# How close can a ferroelectric gate come to its full memory window?

The memory window of a ferroelectric gate stack is the gap between its two threshold voltages, one for each direction of the stored polarization. It cannot exceed $2E_ct_F$, with $E_c$ the coercive field and $t_F$ the film thickness. Charge that screens a share $s$ of the polarization makes it smaller. The curves below come from a static hysteresis model of a model film, not a specific material, and of three variants. They stop at an unscreened share of about 0.4. Two readings are enough to estimate the model film's window with no screening at all, $s=0$.

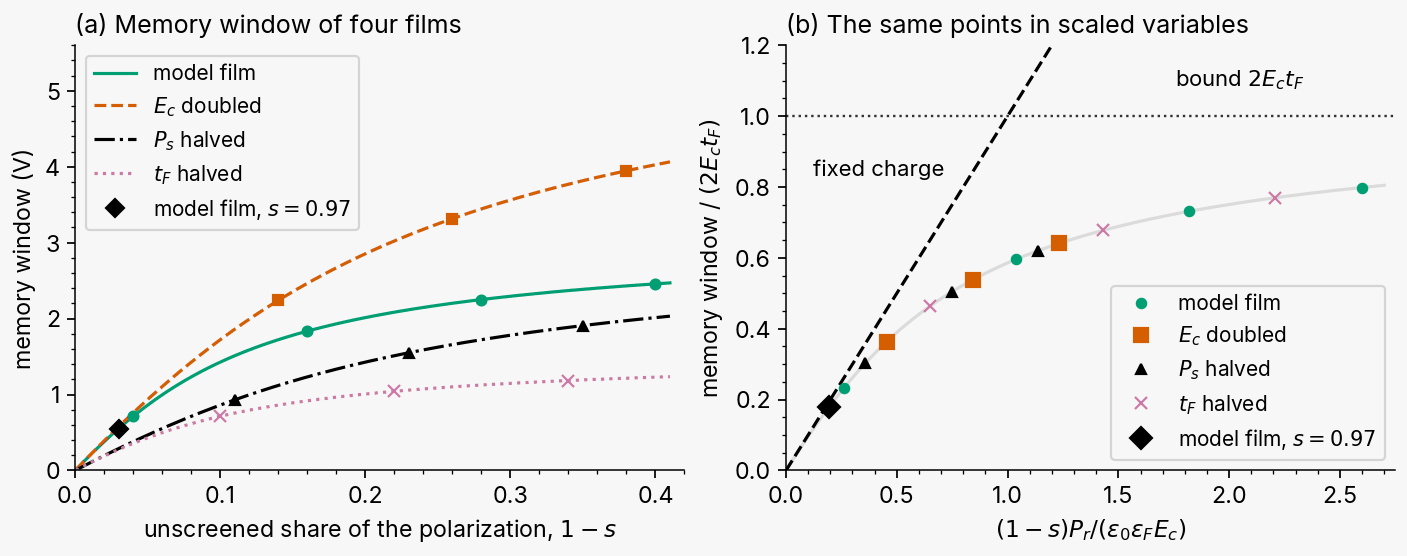

## From the last teal circle to zero screening

At threshold the channel and the gate insulator carry no field, so the field in the film has to balance the unscreened polarization:

$$\varepsilon_0\varepsilon_F|E|=(1-s)\,P(E),\qquad \text{window}=2|E|\,t_F .$$

Here $\varepsilon_F$ is the film's background permittivity. The height in panel (b) is therefore $h=|E|/E_c$, the fraction of the coercive field already reached. This field opposes $P$, which falls to zero at $E_c$. Close to $E_c$ the fall is nearly linear, $P\propto 1-h$, and the balance becomes

$$\frac{h}{1-h}\propto 1-s .$$

Take the rightmost teal circle:

- **Panel (a):** it sits at $1-s=0.40$, with negligible reading error.
- **Panel (b):** its height is $h=0.80\pm0.01$.

The left-hand side is then $0.80/0.20=4.0$, with a range of 3.8 to 4.3. Removing the remaining screening multiplies it by $1/0.40=2.5$, which gives 10 and hence

$$h(s=0)=\frac{10}{11}=0.91\pm0.005 .$$

The reading error of 0.01 is halved because the curve flattens. The linear form adds little: the model's loop follows a tanh, and its curvature shifts the result by about 0.002. With $E_c=0.81$ MV/cm and $t_F=19$ nm the bound is 3.08 V, so the unscreened film would have a window of $2.80\pm0.02$ V.

## Why a gap remains

The missing 9% is the price of having a window at all. The field that opens the window is balanced by polarization, and at $E_c$ there would be none left to balance it. The threshold state must therefore settle below $E_c$, with some polarization intact.

How much is intact can also be read from panel (b). The abscissa contains the remanent polarization $P_r$, so height divided by abscissa is $P/P_r$. For the same circle this is $0.80/2.60\approx0.31$. At $s=0$ the abscissa grows to 6.5 and the quotient falls to $0.91/6.5=0.14$. The dashed line shows what a fixed charge $P_r$ would demand: at that abscissa, 6.5 times the coercive field. The film avoids this by giving up most of its polarization as the field rises, and this feedback is what holds the state short of reversal.

The same quotient shows what a larger coercive field does. Follow the highest orange square in (a) to its place in (b), and compare its distance from the dotted line with that of the teal circle you have just used. Its height over its abscissa says that about half of $P_r$ is still standing. Doubling $E_c$ has raised the ceiling faster than the available charge can fill it: the window gains volts while its share of the bound drops. Halving the thickness, by contrast, leaves the abscissa unchanged at a given $s$, so the thin film would end at the same 0.91, with half the voltage.

Run time: the calculation behind this needed 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
